# Where does the reduced-variance energy Hessian of variational Monte Carlo come from?

## Question

I want to optimise the Jastrow factor of a trial wave function $\Psi$ by Newton's method, so I need the second derivatives of the variational energy $E$ with respect to the parameters $p_i$. The expression I have is

$$E_{ij}=2\big\langle(\partial_i\partial_j\ln\Psi)(E_L-E)\big\rangle+4\big\langle\delta O_i\,\delta O_j\,(E_L-E)\big\rangle+\operatorname{cov}(O_i,\partial_jE_L)+\operatorname{cov}(O_j,\partial_iE_L),$$

where $E_L$ is the local energy, $O_i=\partial_i\ln\Psi$ and $\delta O_i=O_i-\langle O_i\rangle$. Differentiating by hand, I get $2\langle O_i\,\partial_jE_L\rangle$ in place of the two covariances, and that does not even look symmetric in $i$ and $j$.

1. How is the expression derived?
2. Which terms remain when $\Psi$ is an eigenstate?
3. If $\langle\partial_jE_L\rangle=0$, then forming a covariance subtracts zero. How can that reduce the noise, and what does it have to do with the size of the system?

My Jastrow exponent is linear in its parameters. A worked example, say for electrons in a semiconductor quantum dot, would help.

## Answer

Your term and the two covariances have the same expectation value, but they are different functions of a finite sample. The derivation needs two identities: one for the derivative of an average, and one for the derivative of the local energy.

### 1. Premises and notation

**Hamiltonian.** In units where $\hbar$ and the electron mass are 1,

$$\hat H=-\tfrac12\nabla^2+V(\mathbf R).$$

Here $\mathbf R$ collects all electron coordinates and $\nabla$ is the gradient with respect to all of them. The potential $V$ is real, acts by multiplication and does not depend on the parameters. It can be the Coulomb energy of a molecule such as C$_2$ with fixed nuclei, or the confinement and repulsion in a quantum dot.

**Trial function.** It is real and has the form $\Psi=\Phi(\mathbf R)\,e^{J(\mathbf R,\mathbf p)}$. The fixed factor $\Phi$ carries the exchange symmetry. The exponent $J$ is finite, symmetric under exchange and smooth in the real parameters $\mathbf p$. The nodes of $\Psi$ therefore do not move with $\mathbf p$. Throughout, $\ln\Psi$ means $\ln|\Psi|$ and $\partial_i=\partial/\partial p_i$.

**Regularity.** The averages below exist and may be differentiated under the integral sign. The surface terms of an integration by parts vanish at infinity and at the points where particles meet.

Averages are taken with the normalised density $\rho=\Psi^2/\int\Psi^2\,d\mathbf R$:

$$\langle F\rangle=\int\rho\,F\,d\mathbf R,\qquad \delta F=F-\langle F\rangle .$$

Since $\langle\delta F\rangle=0$, a covariance can be written with one or both factors centred:

$$\operatorname{cov}(F,G)=\langle\delta F\,\delta G\rangle=\langle\delta F\,G\rangle=\langle FG\rangle-\langle F\rangle\langle G\rangle .$$

The local energy is $E_L=\hat H\Psi/\Psi$, and the variational energy is

$$E=\frac{\int\Psi\hat H\Psi\,d\mathbf R}{\int\Psi^2\,d\mathbf R}=\langle E_L\rangle ,$$

so that $\delta E_L=E_L-E$. I abbreviate

$$O_i=\partial_i\ln\Psi,\qquad O_{ij}=\partial_i\partial_j\ln\Psi,\qquad L_i=\partial_iE_L .$$

### 2. The derivative of an average

By the definition of $O_j$, we have $\partial_j\Psi^2=2O_j\Psi^2$. Integrating this gives $\partial_j\int\Psi^2\,d\mathbf R=2\langle O_j\rangle\int\Psi^2\,d\mathbf R$. The quotient rule then yields

$$\partial_j\rho=2O_j\,\rho-2\langle O_j\rangle\rho=2\,\delta O_j\,\rho .$$

For any $F(\mathbf R,\mathbf p)$, the product rule gives

$$\partial_j\langle F\rangle=\langle\partial_jF\rangle+2\langle\delta O_j\,F\rangle. \tag{1}$$

The first term is the change of the averaged function, and the second is the change of the distribution.

### 3. The derivative of the local energy

Using $\nabla^2\Psi/\Psi=\nabla^2\ln\Psi+|\nabla\ln\Psi|^2$, write

$$E_L=V-\tfrac12\nabla^2\ln\Psi-\tfrac12|\nabla\ln\Psi|^2. \tag{2}$$

The potential drops out on differentiating with respect to $p_j$:

$$L_j=-\tfrac12\nabla^2O_j-\nabla\ln\Psi\cdot\nabla O_j=-\frac{1}{2\Psi^2}\,\nabla\cdot\big(\Psi^2\nabla O_j\big). \tag{3}$$

The second form follows from $\nabla\Psi^2=2\Psi^2\nabla\ln\Psi$. Multiply it by $\rho F$ and integrate by parts. The surface terms at the nodes vanish because they contain $\Psi^2$, and the others vanish by premise. What is left is

$$\langle F\,L_j\rangle=\tfrac12\langle\nabla F\cdot\nabla O_j\rangle .$$

The choice $F=1$ gives

$$\langle L_j\rangle=0. \tag{4}$$

The choice $F=O_i$, together with (4), gives

$$\operatorname{cov}(O_i,L_j)=\langle O_iL_j\rangle=\tfrac12\langle\nabla O_i\cdot\nabla O_j\rangle. \tag{5}$$

The right-hand side is symmetric in $i$ and $j$. So your term is symmetric as an expectation value, although the product $O_iL_j$ need not equal $O_jL_i$ at a given configuration.

### 4. Gradient and Hessian

Put $F=E_L$ in (1). The first term is zero by (4), and in the second we may centre $E_L$:

$$g_i\equiv\partial_iE=2\langle\delta O_i\,\delta E_L\rangle. \tag{6}$$

This holds at every $\mathbf p$, so we may differentiate it again. Apply (1) with $F=\delta O_i\,\delta E_L$. Both factors contain a mean that depends on the parameters:

$$\partial_j\,\delta O_i=O_{ij}-\partial_j\langle O_i\rangle,\qquad \partial_j\,\delta E_L=L_j-g_j .$$

Therefore

$$\tfrac12E_{ij}=\big\langle(O_{ij}-\partial_j\langle O_i\rangle)\,\delta E_L\big\rangle+\big\langle\delta O_i\,(L_j-g_j)\big\rangle+2\big\langle\delta O_i\,\delta O_j\,\delta E_L\big\rangle ,$$

where $E_{ij}=\partial_i\partial_jE$. The quantities $\partial_j\langle O_i\rangle$ and $g_j$ do not depend on $\mathbf R$. They multiply $\langle\delta E_L\rangle=0$ and $\langle\delta O_i\rangle=0$ respectively, and so drop out:

$$E_{ij}=2\langle O_{ij}\,\delta E_L\rangle+4\langle\delta O_i\,\delta O_j\,\delta E_L\rangle+2\operatorname{cov}(O_i,L_j).$$

By (5), the last covariance is unchanged when $i$ and $j$ are exchanged. Replacing it by the mean of its two orderings gives the result:

$$\boxed{E_{ij}=\underbrace{2\langle O_{ij}\,\delta E_L\rangle}_{A_{ij}}+\underbrace{4\langle\delta O_i\,\delta O_j\,\delta E_L\rangle}_{B_{ij}}+\underbrace{\operatorname{cov}(O_i,L_j)+\operatorname{cov}(O_j,L_i)}_{C_{ij}}} \tag{7}$$

To estimate (6) and (7) from a sample, replace every average by a sample mean, including the averages inside $\delta O_i$ and $\delta E_L$. Each of the three matrices is then symmetric on every sample.

The Newton step is the stationary point of the quadratic model $E+\sum_ig_i\Delta p_i+\tfrac12\sum_{ij}E_{ij}\Delta p_i\Delta p_j$. It solves

$$\sum_jE_{ij}\,\Delta p_j=-g_i, \tag{8}$$

and it minimises the model when the Hessian is positive definite.

**A check of all three terms.** Take one particle with $V=x^2/2$ and $\ln\Psi=-q^2x^2/2$, with parameter $q>0$. Then

$$O=-qx^2,\qquad \partial_qO=-x^2,\qquad E_L=\tfrac12q^2+\tfrac12(1-q^4)x^2,\qquad L=q-2q^3x^2 .$$

In this Gaussian density, $x^2$ has mean $1/(2q^2)$, variance $1/(2q^4)$ and third central moment $1/q^6$. Hence $E=(q^2+q^{-2})/4$, and

$$A=-\frac{1-q^4}{2q^4},\qquad B=\frac{2(1-q^4)}{q^4},\qquad C=2 .$$

The sum is $\tfrac12+\tfrac32q^{-4}$, which equals $d^2E/dq^2$. The part $A+B$ changes sign at $q=1$, where $\Psi$ is the ground state.

### 5. What remains at an eigenstate

If $\hat H\Psi=E_0\Psi$, then $E_L=E_0$ at every configuration off the nodes, and $\delta E_L=0$. The gradient, $A_{ij}$ and $B_{ij}$ each contain this factor. They vanish on every sample, so both their means and their variances are zero.

The function $L_j$ need not vanish, because it describes how $E_L$ changes when the parameters leave the eigenstate. Thus only the covariance terms survive, and by (5)

$$E_{ij}=C_{ij}=\langle\nabla O_i\cdot\nabla O_j\rangle\qquad\text{at an eigenstate}. \tag{9}$$

For any real vector $\boldsymbol\xi$, and at any $\mathbf p$,

$$\sum_{ij}\xi_i\,C_{ij}\,\xi_j=\Big\langle\Big|\nabla\sum_i\xi_iO_i\Big|^2\Big\rangle\ge0 .$$

So $C$ is positive definite unless some nontrivial combination of the $O_i$ has zero gradient wherever $\Psi\ne0$. At an eigenstate, all the sampling noise of the Hessian is the noise of $C$.

### 6. Why subtracting zero changes the noise

Draw $N$ independent configurations from $\rho$, and denote sample means by a bar. The plain and the covariance estimators of $C_{ij}$ are

$$\hat U_{ij}=\overline{O_iL_j}+\overline{O_jL_i},\qquad \hat C_{ij}=\hat U_{ij}-\bar O_i\bar L_j-\bar O_j\bar L_i .$$

Equation (4) says that $\bar L_j$ has zero expectation, but on a given sample it fluctuates.

Now multiply $\Psi$ by $\exp(\sum_i\kappa_ip_i)$ with constants $\kappa_i$. This changes the normalisation and leaves $\rho$, $E_L$ and $L_j$ as they were, but it shifts $O_i$ by $\kappa_i$. The estimator $\hat C_{ij}$ is unchanged, while $\hat U_{ij}$ acquires $\kappa_i\bar L_j+\kappa_j\bar L_i$. The noise of the plain estimator thus depends on a normalisation that has no effect on the energy.

To find the variances, take a diagonal element and drop the index. Assume that $O$, $L$ and $OL$ have finite variances. Define $X=\delta O\,L$, where $\delta O$ is centred on the true mean. Substituting $O=\langle O\rangle+\delta O$ gives

$$\hat U=2\bar X+2\langle O\rangle\bar L,\qquad \hat C=2\bar X-2\,\overline{\delta O}\;\bar L. \tag{10}$$

We need one counting rule. For $n$ independent copies $(a_k,b_k)$ of a pair of variables with zero means,

$$\Big\langle\Big(\sum_ka_k\Big)^2\Big(\sum_kb_k\Big)^2\Big\rangle=n\langle a^2b^2\rangle+n(n-1)\big(\langle a^2\rangle\langle b^2\rangle+2\langle ab\rangle^2\big). \tag{11}$$

To see this, expand the left side as a fourfold sum. A term in which some index occurs once averages to zero. The remaining terms either have four equal indices, which happens $n$ times, or consist of two distinct pairs. There are three ways to form the pairs, each with $n(n-1)$ terms.

With $n=N$, rule (11) shows that the product $\overline{\delta O}\,\bar L$ has a mean square of order $N^{-2}$. Its mean is $\langle X\rangle/N$, so $\hat C$ has expectation $(1-1/N)\,C$, and multiplying by $N/(N-1)$ removes this bias. By the Cauchy–Schwarz inequality, the product changes the variance of $\hat C$ by at most order $N^{-3/2}$. To leading order in $1/N$,

$$\operatorname{var}\hat C=\frac4N\operatorname{var}X. \tag{12}$$

For $\hat U$, equation (4) gives $\operatorname{var}L=\langle L^2\rangle$ and $\operatorname{cov}(X,L)=\langle\delta O\,L^2\rangle$. Hence

$$\operatorname{var}\hat U=\frac4N\Big[\operatorname{var}X+2\langle O\rangle\langle\delta O\,L^2\rangle+\langle O\rangle^2\langle L^2\rangle\Big]. \tag{13}$$

The covariance form removes the last two terms. It has the smaller variance whenever their sum is positive, which is the case once $|\langle O\rangle|>2|\langle\delta O\,L^2\rangle|/\langle L^2\rangle$.

### 7. Dependence on system size

Let the system consist of $M$ identical fragments, with no interaction or electron exchange between them. Let $\Psi$ be a product of identical factors that share the same parameters. Then $\rho$ factorises, and $O=\sum_ko_k$ and $L=\sum_k\ell_k$ are sums of independent contributions, with $\langle\ell\rangle=0$.

Define the moments of one fragment:

$$\mu=\langle o\rangle,\quad s=\langle\delta o^2\rangle,\quad t=\langle\ell^2\rangle,\quad c=\langle\delta o\,\ell\rangle,\quad v=\langle\delta o\,\ell^2\rangle,\quad w=\langle\delta o^2\ell^2\rangle .$$

Independence gives $\langle O\rangle=M\mu$, $\langle L^2\rangle=Mt$, $\langle X\rangle=Mc$ and $\langle\delta O\,L^2\rangle=Mv$. Rule (11) with $n=M$ gives $\langle X^2\rangle$. Subtracting $(Mc)^2$ and inserting in (12) and (13), we find

$$\tfrac N4\operatorname{var}\hat C=M(w-st-2c^2)+M^2(st+c^2), \tag{14}$$

$$\tfrac N4\operatorname{var}\hat U=\tfrac N4\operatorname{var}\hat C+2M^2\mu v+M^3\mu^2t. \tag{15}$$

The quantity being estimated is $C=2Mc$. For $c>0$ and $\mu\ne0$, the relative standard errors at large $M$ are therefore

$$\frac{\sqrt{\operatorname{var}\hat C}}{C}\to\frac1c\sqrt{\frac{st+c^2}{N}},\qquad \frac{\sqrt{\operatorname{var}\hat U}}{C}\simeq\frac{|\mu|}{c}\sqrt{\frac{Mt}{N}}. \tag{16}$$

At fixed $N$, the first tends to a constant and the second grows as $\sqrt M$. These formulas describe the covariance terms at any $\mathbf p$. At an eigenstate they describe the whole diagonal element of the Hessian, by section 5.

### 8. Linear Jastrow parameters

For $J=J_0(\mathbf R)+\sum_ip_if_i(\mathbf R)$ we have $O_i=f_i$ and $O_{ij}=0$. The term $A_{ij}$ vanishes at every $\mathbf p$:

$$E_{ij}=4\langle\delta f_i\,\delta f_j\,\delta E_L\rangle+\operatorname{cov}(f_i,L_j)+\operatorname{cov}(f_j,L_i). \tag{17}$$

Suppose that the family contains an eigenstate of energy $E_0$ at $\mathbf p^\star$, and put $\eta=\sum_i(p_i-p_i^\star)f_i$. The logarithm of that eigenstate is $\ln\Psi-\eta$. Inserting it in (2) and using (3) gives

$$E_0=E_L-\sum_i(p_i-p_i^\star)L_i-\tfrac12|\nabla\eta|^2 .$$

Averaging with (4) leaves

$$E-E_0=\tfrac12\langle|\nabla\eta|^2\rangle\ge0, \tag{18}$$

so $\mathbf p^\star$ minimises the energy within the family. If $C$ is positive definite there, the convergence theorem for Newton's method applies to the smooth function $E(\mathbf p)$. With noise-free averages and a sufficiently close start, the distance $d_n$ from $\mathbf p^\star$ after $n$ steps then obeys $d_{n+1}\le Kd_n^2$ for some constant $K$.

### 9. Numerical illustration: a two-electron quantum dot

Take a model of a gate-defined semiconductor dot, with two electrons in a spin singlet moving in a plane in a parabolic well. Assume an effective mass $m^*$ of 0.2 electron masses and a relative permittivity $\varepsilon_r$ of 12. All numbers below belong to this model.

In terms of the hartree $E_h$ and the Bohr radius $a_0$, the unit of energy is $(m^*/m_e)E_h/\varepsilon_r^2$, or 37.8 meV. The unit of length is $\varepsilon_r(m_e/m^*)a_0$, or 3.18 nm. Assume also that the confinement quantum $\hbar\omega$ equals one energy unit. With $\mathbf S=(\mathbf r_1+\mathbf r_2)/2$ and $r=|\mathbf r_1-\mathbf r_2|$,

$$\hat H=\Big(-\tfrac14\nabla_S^2+S^2\Big)+\Big(-\nabla_r^2+\frac{r^2}{4}+\frac1r\Big).$$

Choose $\Phi=\exp(-S^2-r^2/4)$ and

$$J=\frac{r}{1+r}+p_1f_1+p_2f_2,\qquad f_1=\ln(1+r)-\frac{r}{1+r},\qquad f_2=\frac{r^2}{4},$$

with $p_2<1$ so that $\Psi$ is normalisable. The factor $e^{-S^2}$ is an eigenfunction of the first bracket with energy 1. Write the other factor as $e^{u(r)}$, with $u=J-r^2/4$. A prime denotes $d/dr$, and

$$u'=\frac{1+p_1r}{(1+r)^2}-\frac{(1-p_2)\,r}{2}.$$

The local energy is $1-u''-u'/r-u'^2+r^2/4+1/r$. The singular part of $u'/r$ cancels the Coulomb term, leaving

$$E_L=2-p_2+\frac{2(1-p_1)}{(1+r)^3}+\frac{2+r}{(1+r)^2}+\frac{r^2}{4}-u'^2 .$$

Its parameter derivatives are

$$L_1=-\frac{2}{(1+r)^3}-\frac{2r\,u'}{(1+r)^2},\qquad L_2=-1-r\,u' .$$

At $\mathbf p^\star=(1,0)$ we have $u'=1/(1+r)-r/2$, and $E_L$ reduces to the constant $E_0=3$. The family therefore contains an eigenstate. Every average is a radial integral with weight $r\,e^{2u}$, evaluated here by quadrature. For functions of $r$ alone, $|\nabla\eta|^2=2\eta'^2$, so (18) reads $E-E_0=\langle\eta'^2\rangle$.

**The Hessian at the start.** At $\mathbf p=(0,0)$ the energy is 3.0537 in model units, and (6) gives the gradient components -0.1085 and -0.3287. The table compares (17) with central second differences of $E(\mathbf p)$, taken with a step of 0.001.

| $ij$ | $B_{ij}$ | $C_{ij}$ | $B_{ij}+C_{ij}$ | Finite differences |
|---|---|---|---|---|
| 11 | 0.0032 | 0.1075 | 0.1106 | 0.1106 |
| 12 | -0.0317 | 0.3233 | 0.2916 | 0.2916 |
| 22 | -0.2694 | 1.2307 | 0.9613 | 0.9613 |

**Newton steps.** Iterating (8) from this start gives the following sequence. The Hessian is positive definite at each of the four steps, and each step lowers the energy.

| $n$ | $p_1$ | $p_2$ | $d_n$ | $E-E_0$ (meV) |
|---|---|---|---|---|
| 0 | 0 | 0 | 1 | 2.03 |
| 1 | 0.39517 | 0.22211 | 0.644 | 0.457 |
| 2 | 0.82867 | 0.06455 | 0.183 | 0.0335 |
| 3 | 0.98567 | 0.00569 | 0.0154 | 2.61 × 10⁻⁴ |
| 4 | 0.99988 | 0.00005 | 1.25 × 10⁻⁴ | 1.84 × 10⁻⁸ |

The ratio $d_{n+1}/d_n^2$ is 0.46 for the third step and 0.53 for the fourth.

**Noise for an array of dots.** At $\mathbf p^\star$, consider the element $E_{22}$, for which $o=f_2$ and $\ell=L_2$. The moments of one dot, in model units, are:

| $\mu$ | $s$ | $t$ | $c$ | $v$ | $w$ |
|---|---|---|---|---|---|
| 0.795 | 0.430 | 1.48 | 0.795 | 1.66 | 4.51 |

Here $\mu=c$, because (5) gives $c=\langle f_2'^2\rangle=\langle r^2/4\rangle$. For $M$ independent dots and a sample of 10000 independent configurations, (14) and (15) give these relative standard errors of $E_{22}$:

| $M$ | Plain form (%) | Covariance form (%) | Ratio of variances |
|---|---|---|---|
| 1 | 3.43 | 2.48 | 1.92 |
| 10 | 4.62 | 1.55 | 8.84 |
| 100 | 12.4 | 1.43 | 75.3 |
| 1000 | 38.5 | 1.42 | 739 |

The covariance form has the smaller error in every row. By (16), its error tends to 1.42 % as the array grows, while the ratio of the variances grows as 0.737 times $M$. Both variances scale as $1/N$, so for 1000 dots the plain form needs 739 times as many configurations to reach the same error.

The relative standard error of $E_{22}$ at $\mathbf p^\star$, from (14) and (15) with $N$ = 10000 configurations, is plotted for up to 100 dots, together with the large-$M$ forms (16). For a single dot the two estimators are comparable, with 3.43 % for the plain form and 2.48 % for the covariance form. As the array grows, the covariance form levels off towards 1.42 %, while the plain form approaches the $\sqrt M$ law and reaches 12.4 % at 100 dots.

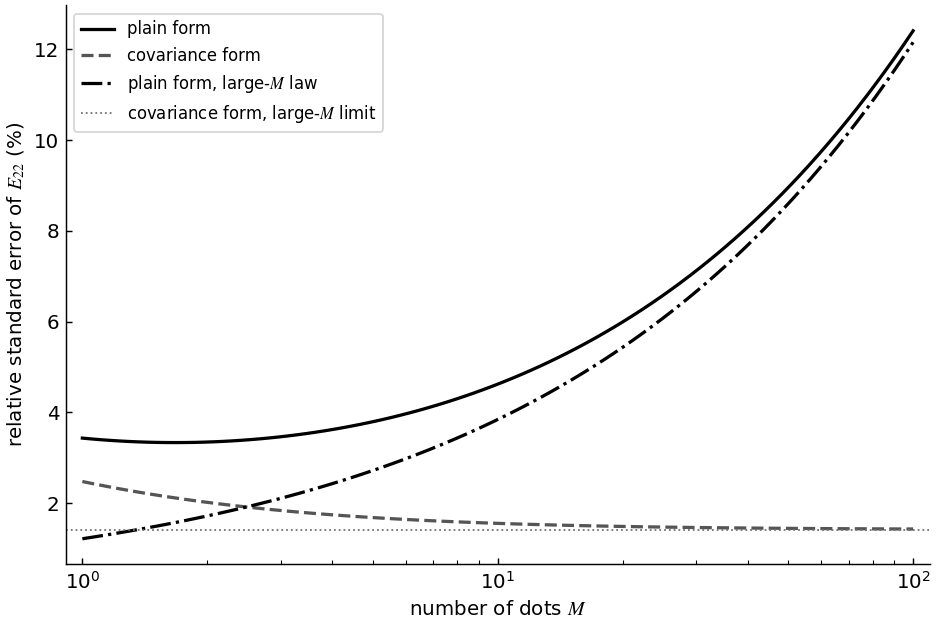

